\section*{Diffusion from a constant surface source along a single grain boundary}

A dopant enters a bicrystal through its surface $y=0$. The crystal fills $y>0$, and a grain boundary normal to the surface is a slab $|x|<\delta/2$. The lattice has diffusivity $D$ and the slab has diffusivity $D_b>D$. The six problems below lead from the mass balance of the slab to Whipple's integral for the concentration $c(x,y,t)$, and then to numbers for a model of phosphorus in silicon.

The premises are these. Both diffusivities are constant in space, time and concentration. The concentration is continuous at the slab faces, so the segregation factor is $s=1$. The slab is thin in the sense that its concentration does not vary across its width. The crystal holds no dopant at the start, and the surface, including the end of the slab, is held at $c_0$ from then on. Far from the surface $c$ tends to zero, and far from the slab it tends to the profile of a crystal without a boundary.

\subsection*{Problem 1: The slab as a boundary condition}

Derive the condition that the slab imposes on the lattice at $x=\delta/2$. Then write the whole problem in scaled variables.

\paragraph{Solution.} Take a piece of the slab between $y$ and $y+dy$, of unit depth along the third direction. It holds the amount $c\,\delta\,dy$. Flow along the slab adds $\delta D_b\,(\partial^2c/\partial y^2)\,dy$ per unit time. Through the face at $x=\delta/2$ the lattice delivers $D\,(\partial c/\partial x)\,dy$, with the derivative taken on the lattice side, and by symmetry the other face delivers the same. Division by $\delta\,dy$ gives
\begin{equation}
\frac{\partial c}{\partial t}=D_b\frac{\partial^2c}{\partial y^2}+\frac{2D}{\delta}\frac{\partial c}{\partial x}
\qquad\text{at } x=\frac{\delta}{2}.
\label{slab}
\end{equation}

Let $t$ now denote the full anneal time and $\tau$ the running time divided by $t$, so that the anneal ends at $\tau=1$. Define
\begin{equation}
X=\frac{|x|-\delta/2}{\sqrt{Dt}},\quad
Y=\frac{y}{\sqrt{Dt}},\quad
R=\frac{D_b}{D},\quad
B=\frac{(R-1)\,\delta}{2\sqrt{Dt}},\quad
C=\frac{c}{c_0}.
\label{scale}
\end{equation}
The lattice equation becomes $C_\tau=C_{XX}+C_{YY}$ for $X>0$, where subscripts denote derivatives. In (\ref{slab}) the last coefficient becomes $2\sqrt{Dt}/\delta=(R-1)/B$, so that
\begin{equation}
C_\tau=R\,C_{YY}+\frac{R-1}{B}\,C_X\qquad\text{at }X=0.
\label{slabs}
\end{equation}
The remaining conditions are $C=0$ at $\tau=0$ and $C=1$ at $Y=0$.

\subsection*{Problem 2: Separate the lattice profile and transform}

Write $C=E+V$, where $E=\mathrm{erfc}\bigl(Y/(2\sqrt\tau)\bigr)$ is the profile without a boundary. Find the Laplace transform in time of the sine transform of $V$.

\paragraph{Solution.} The function $E$ satisfies $E_\tau=E_{YY}$, equals 1 at the surface and vanishes at the start. Hence $V$ obeys the lattice equation, is zero at $\tau=0$ and at $Y=0$, and tends to zero for large $X$. Insertion in (\ref{slabs}) leaves a source term at the slab:
\begin{equation}
V_\tau=R\,V_{YY}+\frac{R-1}{B}V_X+(R-1)E_{YY}\qquad\text{at }X=0.
\label{source}
\end{equation}

Define the sine transform of a function $g$ as $\hat g(m)=\int_0^\infty g(Y)\sin(mY)\,dY$. Two integrations by parts turn $g_{YY}$ into $m\,g(0)-m^2\hat g$. For $E$ this gives $\hat E_\tau=m-m^2\hat E$ with $\hat E=0$ at the start. The solution is $\hat E=(1-e^{-m^2\tau})/m$, so the transform of $E_{YY}=E_\tau$ is $m\,e^{-m^2\tau}$.

For $V$ the surface term is zero. Put $\hat V=e^{-m^2\tau}W$. The exponential removes the term $-m^2\hat V$ from the lattice equation, and what remains is
\begin{equation}
W_\tau=W_{XX}\quad(X>0),
\end{equation}
\begin{equation}
W_\tau=-(R-1)m^2W+\frac{R-1}{B}W_X+(R-1)m\quad(X=0).
\end{equation}

Now take the Laplace transform $\bar W(p)=\int_0^\infty e^{-p\tau}W\,d\tau$ with $p>0$. Since $W$ starts from zero, $p\bar W=\bar W_{XX}$, and the solution that decays with $X$ is $\bar W=A\,e^{-\sqrt p\,X}$. The slab condition fixes $A$:
\begin{equation}
A=\frac{(R-1)\,m}{p\,K},\qquad
K=p+(R-1)m^2+\frac{R-1}{B}\sqrt p .
\label{A}
\end{equation}

\subsection*{Problem 3: Return to the time domain}

Invert the Laplace transform without solving for the zeros of $K$.

\paragraph{Solution.} Because $K>0$, it can be moved into an exponent:
\begin{equation}
\frac1K=\int_0^\infty e^{-\sigma K}\,d\sigma .
\end{equation}
Each term of $K$ then acts as a separate factor, and
\begin{equation}
\bar W=(R-1)m\int_0^\infty e^{-(R-1)m^2\sigma}\;e^{-\sigma p}\;
\frac{e^{-k\sqrt p}}{p}\,d\sigma,\qquad k=X+\frac{(R-1)\sigma}{B}.
\end{equation}

The fraction is the transform of a known function. As a function of $k$ and $\tau$, $\mathrm{erfc}\bigl(k/(2\sqrt\tau)\bigr)$ solves the diffusion equation with value 1 at $k=0$ and zero initial value. Its transform therefore obeys $pF=F_{kk}$ with $F=1/p$ at $k=0$ and decay at large $k$, which gives $F=e^{-k\sqrt p}/p$.

The factor $e^{-\sigma p}$ delays this function by $\sigma$. Values $\sigma>\tau$ thus contribute nothing. All integrands are positive for $m>0$, so the order of the integrations over $\sigma$ and $\tau$ may be exchanged, and
\begin{equation}
W=(R-1)m\int_0^\tau e^{-(R-1)m^2\sigma}\,
\mathrm{erfc}\!\left[\frac{X+(R-1)\sigma/B}{2\sqrt{\tau-\sigma}}\right]d\sigma .
\label{W}
\end{equation}

\subsection*{Problem 4: Return to real depth}

Invert the sine transform and obtain the concentration at the end of the anneal.

\paragraph{Solution.} The inverse transform is $V=(2/\pi)\int_0^\infty\hat V\sin(mY)\,dm$. In $\hat V=e^{-m^2\tau}W$ the variable $m$ appears as $m\,e^{-m^2u}$ with $u=\tau+(R-1)\sigma$. The integral needed follows from the Gaussian cosine integral by one derivative:
\begin{equation}
\frac2\pi\int_0^\infty m\,e^{-m^2u}\sin(mY)\,dm
=-\frac2\pi\frac{d}{dY}\left[\frac12\sqrt{\frac{\pi}{u}}\,e^{-Y^2/(4u)}\right]
=\frac{Y\,e^{-Y^2/(4u)}}{2\sqrt\pi\,u^{3/2}} .
\label{gauss}
\end{equation}
Since $u\ge\tau>0$, the double integral converges absolutely and the order may again be exchanged.

Set $\tau=1$ and use $u=1+(R-1)\sigma$ as the integration variable. Then
\begin{equation}
du=(R-1)\,d\sigma,\qquad 1-\sigma=\frac{R-u}{R-1},\qquad
\frac{(R-1)\sigma}{B}=\frac{u-1}{B},
\end{equation}
and the limits $\sigma=0$ and $\sigma=1$ become $u=1$ and $u=R$. With the lattice profile added back, the result is Whipple's integral:
\begin{equation}
\frac{c}{c_0}=\mathrm{erfc}\frac Y2+\frac{Y}{2\sqrt\pi}\int_1^R
\frac{e^{-Y^2/(4u)}}{u^{3/2}}\;
\mathrm{erfc}\!\left[\frac12\sqrt{\frac{R-1}{R-u}}\left(X+\frac{u-1}{B}\right)\right]du .
\label{whipple}
\end{equation}
It holds for $|x|\ge\delta/2$ under the premises stated at the start. Inside the slab the concentration is the value at $X=0$.

Two limits confirm the boundary values. For $Y\to0$ the integral stays finite, because $u^{-3/2}$ is integrable from 1 upward and the other factors do not exceed 1. The prefactor $Y$ removes the second term, and $c=c_0$ remains. For $X\to\infty$ the error function in the integrand vanishes, and the lattice profile remains.

The variable $u$ also has a direct reading. From $u=(1-\sigma)+R\sigma$ it is the average of the relative diffusivities 1 and $R$, with weights $1-\sigma$ and $\sigma$. The factor (\ref{gauss}) then describes spreading in depth with that average diffusivity.

\subsection*{Problem 5: A fast boundary, and where to stop the integral}

Find the limit of (\ref{whipple}) for $R\to\infty$ at fixed $B$, $X$ and $Y$. Then bound the error made when the integration stops at some $u_1<R$.

\paragraph{Solution.} At fixed $u$ the ratio $(R-1)/(R-u)$ tends to 1. The integrand never exceeds $u^{-3/2}$, so the dominated convergence theorem allows the limit inside the integral:
\begin{equation}
C_\infty=\mathrm{erfc}\frac Y2+\frac{Y}{2\sqrt\pi}\int_1^\infty
\frac{e^{-Y^2/(4u)}}{u^{3/2}}\;
\mathrm{erfc}\!\left[\frac12\left(X+\frac{u-1}{B}\right)\right]du .
\label{limit}
\end{equation}

For finite $R$ the ratio is larger than 1 when $1<u<R$, and erfc falls as its argument grows. The range of integration is also shorter. Hence $C<C_\infty$ for $Y>0$, and (\ref{limit}) is an upper bound. By (\ref{scale}), $B=\delta(D_b-D)/(2D\sqrt{Dt})$. In this limit the width and the diffusivity of the slab therefore enter through the product $\delta(D_b-D)$, and a profile described by (\ref{limit}) cannot separate them.

For the cut at $u_1$, replace the exponential by 1 and the error function by its limiting form at $u_1$. Both replacements enlarge the omitted part, and $\int_{u_1}^\infty u^{-3/2}du=2/\sqrt{u_1}$. This gives
\begin{equation}
0\le\text{omitted part}\le\frac{Y}{\sqrt{\pi u_1}}\;
\mathrm{erfc}\!\left[\frac12\left(X+\frac{u_1-1}{B}\right)\right]
\label{tail}
\end{equation}
for (\ref{whipple}) and (\ref{limit}) alike. For numerical work put $u=e^z$, which turns $u^{-3/2}du$ into $e^{-z/2}dz$ and spreads out the region near $u=1$.

\subsection*{Problem 6: Phosphorus at a silicon bicrystal boundary}

A model silicon bicrystal receives phosphorus from a constant surface source at 1000~$^\circ$C for 3600~s. Assume a lattice diffusivity $D$ of 1~nm$^2$/s, a ratio $R$ of 10000 and a boundary width $\delta$ of 0.5~nm at this temperature. Find the concentration at the boundary and at 60~nm from its face. Find also the depth at which $c/c_0$ has dropped to 0.1, and the change of this depth when the anneal lasts four times as long.

\paragraph{Solution.} The diffusion length is $\sqrt{Dt}=$ 60~nm, and (\ref{scale}) gives $B=$ 41.7. The integral is cut at $u_1=1+12B$, which lies below $R$. By (\ref{tail}) the omitted part is less than a millionth at every depth used here. Equation (\ref{whipple}) then gives these values of $c/c_0$:

\begin{center}
\begin{tabular}{rrrr}
\hline
Depth (nm) & Far from boundary & At 60 nm from face & In the boundary\\
\hline
60 & 0.480 & 0.666 & 0.889\\
120 & 0.157 & 0.440 & 0.783\\
240 & 0.00468 & 0.262 & 0.601\\
\hline
\end{tabular}
\end{center}

At a depth of 240~nm the boundary holds 129 times the concentration of the lattice far away. The fast-boundary limit (\ref{limit}) exceeds the full integral there by 0.051 percent.

To find the depth of the chosen level, set the right side of (\ref{whipple}) at $X=0$ equal to 0.1 and solve for $Y$. The root is $Y=$ 16.2, which corresponds to 969~nm. Far from the boundary the condition is $\mathrm{erfc}(Y/2)=$ 0.1, and the depth is 140~nm.

How much deeper does the phosphorus reach along the boundary than in the lattice far from it? The profiles of $c/c_0$ after 3600~s, for $D=$ 1~nm$^2$/s, $R=$ 10000 and $\delta=$ 0.5~nm, meet the chosen level at 140~nm far from the boundary and only at 969~nm inside it. The profile at 60~nm from the face runs between these two, so the lattice beside the boundary is also supplied from it.

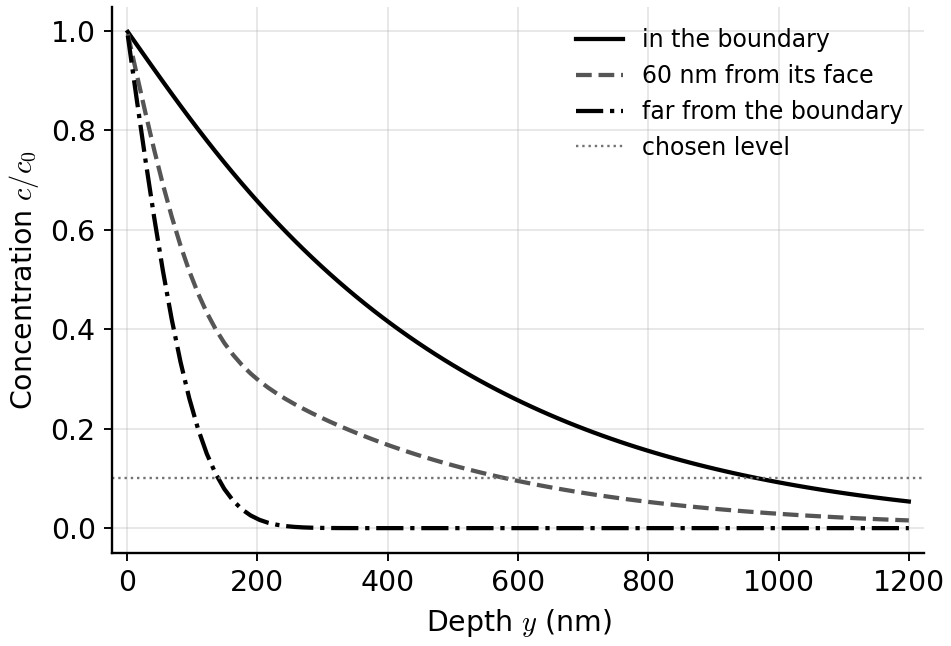

A fourfold anneal time doubles $\sqrt{Dt}$ and halves $B$. The lattice depth doubles, since its root in $Y$ does not depend on time. At the boundary the smaller $B$ lowers the integrand, and the root moves to $Y=$ 11.5. The depth becomes 1380~nm, an increase by a factor of 1.43, which is less than 2. In this model the lead of the boundary over the lattice, taken as the ratio of the two depths, therefore shrinks from 6.94 to 4.96. These results belong to the assumed diffusivities and width.